\section*{Limiting current of an oxygen sensor behind a barrier with 50 nm pores}

An oxide-ion conductor pumps oxygen out of the space behind a porous alumina barrier. At the limiting current, every oxygen molecule that crosses the barrier is reduced on arrival, so the oxygen pressure at the electrode is zero. Each molecule takes four electrons,
\begin{equation}
\mathrm{O_2}+4e^-\rightarrow 2\,\mathrm{O^{2-}},\qquad I=4FAN ,
\end{equation}
where $N$ is the molar oxygen flux towards the electrode and $A$ the open pore area. Electronic leakage through the conductor is excluded.

\subsection*{Three sites}

The barrier is modelled as straight, parallel, cylindrical pores of length $L$. Each pore has three sites with spacing $h=L/2$: the mouth (0), the middle (1) and the electrode (2). The gas is ideal and isothermal. At the mouth the total pressure is $P$ and the oxygen mole fraction is $x_0$; the rest is an inert gas with zero net flux. The middle site is the one unknown.

\textbf{Wall collisions (Knudsen).} Oxygen hops both ways at the rate $D_K/h^2$, independently of the inert gas. In steady state the two links carry the same flux:
\begin{equation}
N=\frac{D_K}{h}(c_0-c_1)=\frac{D_K}{h}c_1,\qquad c_0=\frac{x_0P}{RT}.
\end{equation}
Hence $c_1=c_0/2$ and
\begin{equation}
I_K=\frac{4FAD_K}{RTL}\,x_0P,\qquad D_K=\frac d3\sqrt{\frac{8k_BT}{\pi m}} .
\end{equation}
Here $m$ is the mass of an oxygen molecule, and $D_K$ is the Knudsen diffusivity of a long cylinder of diameter $d$ with diffuse re-emission from the wall.

\textbf{Gas collisions (molecular).} Now the wall exerts no friction and the total concentration $c=P/(RT)$ is uniform. Since oxygen alone has a net flux, the gas drifts at $v=N/c$. This is the Stefan flow. It carries inert gas towards the electrode, and diffusion returns it. In a continuum, zero inert flux means $vy=D_m\,dy/dz$ for the inert fraction $y$, so $y$ grows by $e^{vh/D_m}$ over a distance $h$. The forward and backward hop rates of the inert gas are given this ratio:
\begin{equation}
\frac{y_1}{y_0}=\frac{y_2}{y_1}=e^{vh/D_m},\qquad y_0=1-x_0,\quad y_2=1 .
\end{equation}
Hence $y_1=\sqrt{1-x_0}$. Multiplying the two ratios gives $v=-(D_m/L)\ln(1-x_0)$ and
\begin{equation}
I_m=-\frac{4FAD_mP}{RTL}\ln(1-x_0).
\end{equation}

\subsection*{Scaling}

Take $D_m\propto T^{7/4}/P$ as an assumed law. At fixed $x_0$, $I_m$ is then independent of $P$ and proportional to $T^{3/4}$. With $D_K\propto T^{1/2}$ and independent of $P$, $I_K$ is linear in the oxygen pressure $x_0P$ and, at fixed oxygen pressure, proportional to $T^{-1/2}$.

\subsection*{General statement}

Let both frictions act in a continuous pore, without viscous flow. The local partial pressures are $p$ (oxygen) and $q$ (inert). The product of local total pressure and molecular diffusivity is constant and equals $PD_m$, with $D_m$ taken at the mouth. The dusty-gas equations are
\begin{equation}
-\frac{1}{RT}\frac{dp}{dz}=\frac{N}{D_K}+\frac{qN}{PD_m},\qquad
\frac{1}{RT}\frac{dq}{dz}=\frac{qN}{PD_m}.
\end{equation}
Define $u=NRTL/(PD_m)$ and $\kappa=D_m/D_K$. The second equation gives $q(L)=(1-x_0)Pe^u$. Adding the two gives a total pressure $P(1-\kappa u)$ at the electrode. These are equal there, because $p(L)=0$:
\begin{equation}
(1-x_0)e^u=1-\kappa u,\qquad
u=\frac1\kappa-W\!\left(\frac{(1-x_0)e^{1/\kappa}}{\kappa}\right),
\end{equation}
with $W$ the principal Lambert function. The current is $I=4FAPD_mu/(RTL)$.

For $\kappa\to0$, $u\to-\ln(1-x_0)$ and $I\to I_m$. For $\kappa\to\infty$, $\kappa u\to x_0$ and $I\to I_K$. The three-site currents are therefore the two limits of the continuous pore, with no discretisation error.

\subsection*{Numbers for 50 nm pores}

The conditions are $d=$ 50 nm, $P=$ 100 kPa, $x_0=$ 0.21 and $m=$ 32.00 amu. Assumed model parameters are $L=$ 0.5 mm, $A=$ 0.1 mm$^2$ and $D_m=$ 2 cm$^2$/s at 1000 K and this pressure. The Knudsen diffusivity is then 0.136 cm$^2$/s, and $\kappa=$ 14.8.

\begin{center}
\begin{tabular}{lcc}
Friction & $I$ at 1000 K (mA) & $I$ at 1100 K (mA)\\
\hline
Wall, $I_K$ & 2.64 & 2.52\\
Gas, $I_m$ & 43.8 & 47.0\\
Both, $I$ & 2.51 & 2.40
\end{tabular}
\end{center}

Integrating the oxygen equation along the pore shows that $I/I_K=\kappa u/x_0$ is the share of the oxygen pressure drop caused by the wall. At 1000 K it is 94.9 \%. In this model the barrier with 50 nm pores thus works close to the Knudsen limit, and its current falls on heating, whereas $I_m$ rises.

How wide can the pores become before gas collisions, rather than the wall, limit the current? The figure shows $I$ and its two limits against the pore diameter $d$ at 1000 K, 100 kPa and $x_0=$ 0.21, with $L$, the total open area $A$ and $D_m$ held at the values above and viscous flow still left out. The current follows $I_K$ in narrow pores, falls clearly below both limits around their crossing at $d=$ 830 nm, and approaches $I_m$ in wide pores.

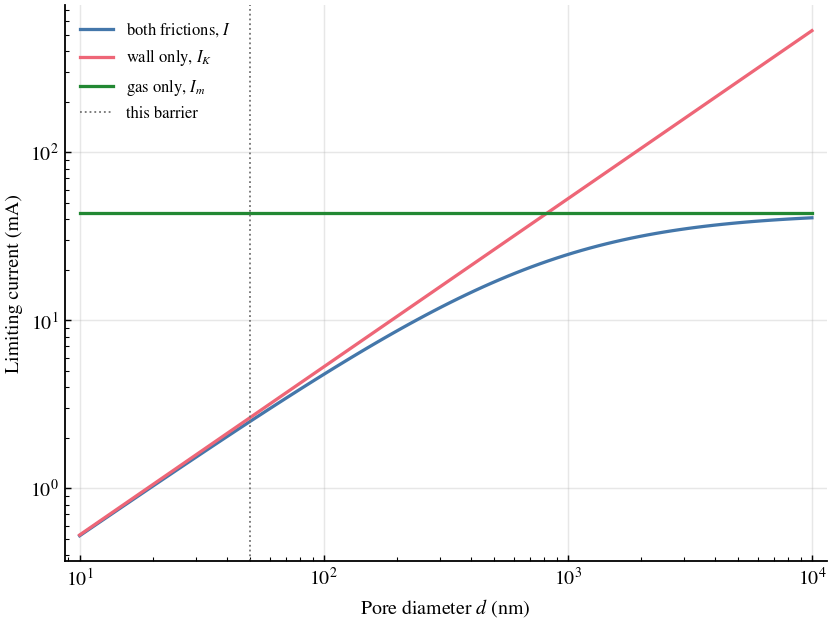

The middle site also separates the two mechanisms. Its oxygen concentration, relative to the mouth, is 1/2 for wall friction and 0.529 for gas friction, where the Stefan flow bends the profile.